# Linearly graded junction: problems with solutions

**Conventions for all problems.** The junction is one-dimensional, with its metallurgical plane at $x=0$. The net doping is $N_D-N_A=ax$ with $a>0$ throughout the depletion layer, so the n side lies at $x>0$. All dopants are ionised, and the permittivity $\varepsilon$ is uniform. The elementary charge is $q>0$. $E(x)$ is the field component along $+x$, $E_{\max}$ is the largest value of $|E|$, and $\psi$ is the electrostatic potential with $\psi(0)=0$. A reverse bias $V_R\ge 0$ raises the potential of the n side relative to the p side.

The depletion approximation consists of three premises:

- Free carriers are left out of the charge density for $-x_p<x<x_n$.
- The charge density is zero outside this layer.
- The field is zero at both edges of the layer.

## Problem 1. Edges and charge (3 marks)

Show that the layer is symmetric about $x=0$. Find the positive charge per area in terms of the total width $W=x_n+x_p$.

**Solution.** Inside the layer the charge density is

$$\rho(x)=qax .$$

The field vanishes at both edges, so by Gauss's law the total charge per area is zero:

$$\int_{-x_p}^{x_n}qax\,dx=\frac{qa}{2}\left(x_n^2-x_p^2\right)=0 .$$

Both distances are positive, hence $x_n=x_p=W/2$. The positive charge per area is

$$Q=\int_0^{W/2}qax\,dx=\frac{qaW^2}{8}.$$

The p side carries $-Q$.

## Problem 2. The parabolic field (4 marks)

Find $E(x)$ in the layer, and the position and size of its largest magnitude.

**Solution.** Poisson's equation gives $dE/dx=qax/\varepsilon$. Integration from the left edge, where $E=0$, yields

$$E(x)=\frac{qa}{\varepsilon}\int_{-W/2}^{x}s\,ds=-\frac{qa}{8\varepsilon}\left(W^2-4x^2\right).$$

The field is a parabola that vanishes at $x=\pm W/2$. It is negative between the edges, so it points from the n side to the p side. The bracket is largest at $x=0$, and therefore

$$E_{\max}=\frac{qaW^2}{8\varepsilon}=\frac{Q}{\varepsilon}.$$

## Problem 3. The cubic potential (5 marks)

(a) Find $\psi(x)$ in the layer.
(b) Find the total potential drop $V$ across it.
(c) Which fraction of $V$ falls across the central half, $|x|<W/4$?

**Solution.** (a) From $E=-d\psi/dx$ and $\psi(0)=0$,

$$\psi(x)=\frac{qa}{8\varepsilon}\int_0^x\left(W^2-4s^2\right)ds=\frac{qa}{24\varepsilon}\left(3W^2x-4x^3\right).$$

(b) At the right edge the bracket equals $3W^3/2-W^3/2=W^3$. The potential is odd in $x$, so

$$V=\psi(W/2)-\psi(-W/2)=\frac{qaW^3}{12\varepsilon}.$$

(c) At $x=W/4$ the bracket equals $3W^3/4-W^3/16=11W^3/16$. The central half therefore takes $11/16$ of the total drop.

## Problem 4. Width and peak field from the voltage (4 marks)

Write the total drop as $V=V_{bi}+V_R$, where $V_{bi}$ is its built-in part.

(a) Express $W$ and $E_{\max}$ through $V$.
(b) By what factors do they change when $V$ grows eightfold at fixed $a$ and $\varepsilon$?

**Solution.** (a) Solving the result of Problem 3(b) for the width gives

$$W=\left[\frac{12\,\varepsilon\,(V_{bi}+V_R)}{qa}\right]^{1/3}.$$

The same result gives $qaW^2/\varepsilon=12V/W$. Substitution into the peak field of Problem 2 yields

$$E_{\max}=\frac{qaW^2}{8\varepsilon}=\frac{3\,(V_{bi}+V_R)}{2W}.$$

The peak field is thus $3/2$ times the mean field $V/W$. Eliminating $W$ gives

$$E_{\max}=\left[\frac{9qaV^2}{32\,\varepsilon}\right]^{1/3}.$$

(b) Since $W\propto V^{1/3}$ and $E_{\max}\propto V^{2/3}$, the width doubles and the peak field becomes four times as large.

## Problem 5. The built-in part (5 marks)

The carriers obey Boltzmann statistics with intrinsic density $n_i$. The majority-carrier quasi-Fermi potential is constant on each side, and the two differ by $V_R$. Just outside each edge the semiconductor is neutral, and $aW/2\gg n_i$. Find $V_{bi}$.

**Solution.** Let $V_T=k_BT/q$, and let $\phi_n$ and $\phi_p$ be the quasi-Fermi potentials of electrons and holes. Then

$$n=n_i\,e^{(\psi-\phi_n)/V_T},\qquad p=n_i\,e^{(\phi_p-\psi)/V_T},\qquad \phi_n-\phi_p=V_R .$$

With minority carriers neglected, neutrality requires $n=aW/2$ at the right edge and $p=aW/2$ at the left edge. The edge potentials are therefore

$$\psi(W/2)=\phi_n+V_T\ln\frac{aW}{2n_i},\qquad \psi(-W/2)=\phi_p-V_T\ln\frac{aW}{2n_i}.$$

Their difference is $V_R+V_{bi}$ with

$$V_{bi}(W)=2V_T\ln\frac{aW}{2n_i}.$$

The edge doping depends on $W$, so $V_{bi}$ has to be evaluated at the width that belongs to the applied bias. The width then solves

$$W=g(W),\qquad g(W)=\left[\frac{12\,\varepsilon}{qa}\left(V_R+2V_T\ln\frac{aW}{2n_i}\right)\right]^{1/3}.$$

## Problem 6. A deep boron-diffused silicon rectifier (9 marks)

Boron diffused into an n-type silicon wafer forms a junction with $a$ = 10¹⁹ cm$^{-4}$. The linear profile is taken to hold across the whole depletion layer. The temperature is 300 K. The relative permittivity is 11.7 (compiled value, Ioffe Institute), and the intrinsic density is an assumed model parameter, $n_i$ = 10¹⁰ cm$^{-3}$.

(a) Find $W$ at zero bias and at $V_R$ = 100 V by iteration from a width of 1 µm.
(b) Find $V_{bi}$, the edge doping and $E_{\max}$ in both cases.
(c) By how much does the width under reverse bias change if the zero-bias $V_{bi}$ is used instead?

**Solution.** (a) The thermal voltage is $V_T$ = 25.9 mV. Differentiating $g$ gives the factor by which a small relative error in $W$ is multiplied in one pass:

$$\frac{d\ln g}{d\ln W}=\frac{2V_T}{3\left[V_R+V_{bi}(W)\right]}.$$

At the starting width $V_{bi}$ is 0.559 V, and it grows with $W$. For all larger widths and both biases the factor is therefore at most 0.0308. The first pass gives a width above the starting value, and $g$ rises with $W$, so the later passes stay in this range. The iteration converges to the single solution there.

| Pass | $W$ at zero bias (µm) | $W$ at reverse bias (µm) |
|---|---|---|
| 1 | 1.631 | 9.206 |
| 2 | 1.655 | 9.210 |
| 3 | 1.656 | 9.210 |

The third pass is used below. At the starting width $aW/2$ is already 5.00 × 10⁴ times $n_i$, so the condition $aW/2\gg n_i$ is met at both solutions.

(b) The formulas of Problems 4 and 5 give:

| Quantity | Zero bias | Reverse bias |
|---|---|---|
| $V_{bi}$ (V) | 0.586 | 0.674 |
| $V_{bi}+V_R$ (V) | 0.586 | 100.7 |
| $W$ (µm) | 1.66 | 9.21 |
| Edge doping $aW/2$ (cm$^{-3}$) | 8.28 × 10¹⁴ | 4.60 × 10¹⁵ |
| $E_{\max}$ (V/cm) | 5300 | 1.64 × 10⁵ |

The reverse bias widens the layer by a factor of 5.56. It raises the peak field by the square of that factor, 30.9, because $E_{\max}\propto W^2$.

The width stays close to its zero-bias value while $V_R\ll V_{bi}$, and it approaches the cube-root law $W=[12\,\varepsilon V_R/(qa)]^{1/3}$ once $V_R\gg V_{bi}$. The figure shows the third-pass width against the reverse bias, together with these two limits, on logarithmic axes. The gradient $a$ = 10¹⁹ cm$^{-4}$, the temperature of 300 K, the relative permittivity of 11.7 and $n_i$ = 10¹⁰ cm$^{-3}$ are held fixed.

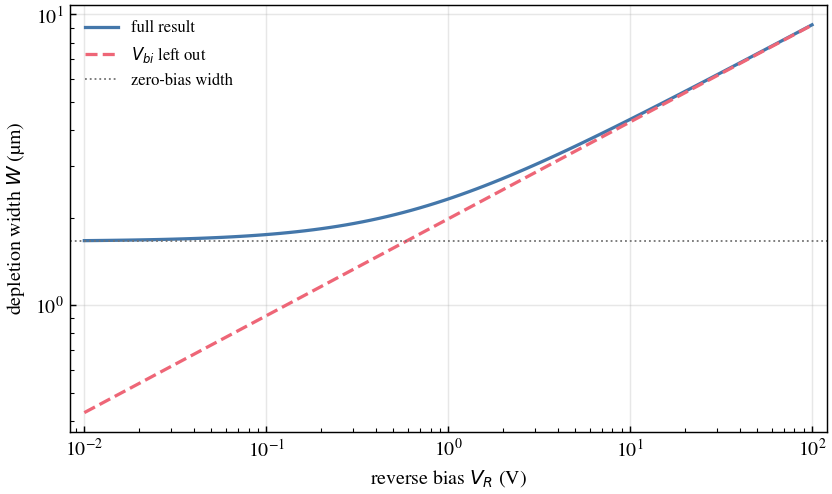

(c) With the zero-bias $V_{bi}$ the width is 9.207 µm, which is smaller by 0.029 percent. For this model rectifier at 100 V, the width and the peak field are

$$W=\left[\frac{12\,\varepsilon\,(V_{bi}+V_R)}{qa}\right]^{1/3},\qquad E_{\max}=\frac{3\,(V_{bi}+V_R)}{2W},$$

with the values $W$ = 9.21 µm and $E_{\max}$ = 1.64 × 10⁵ V/cm.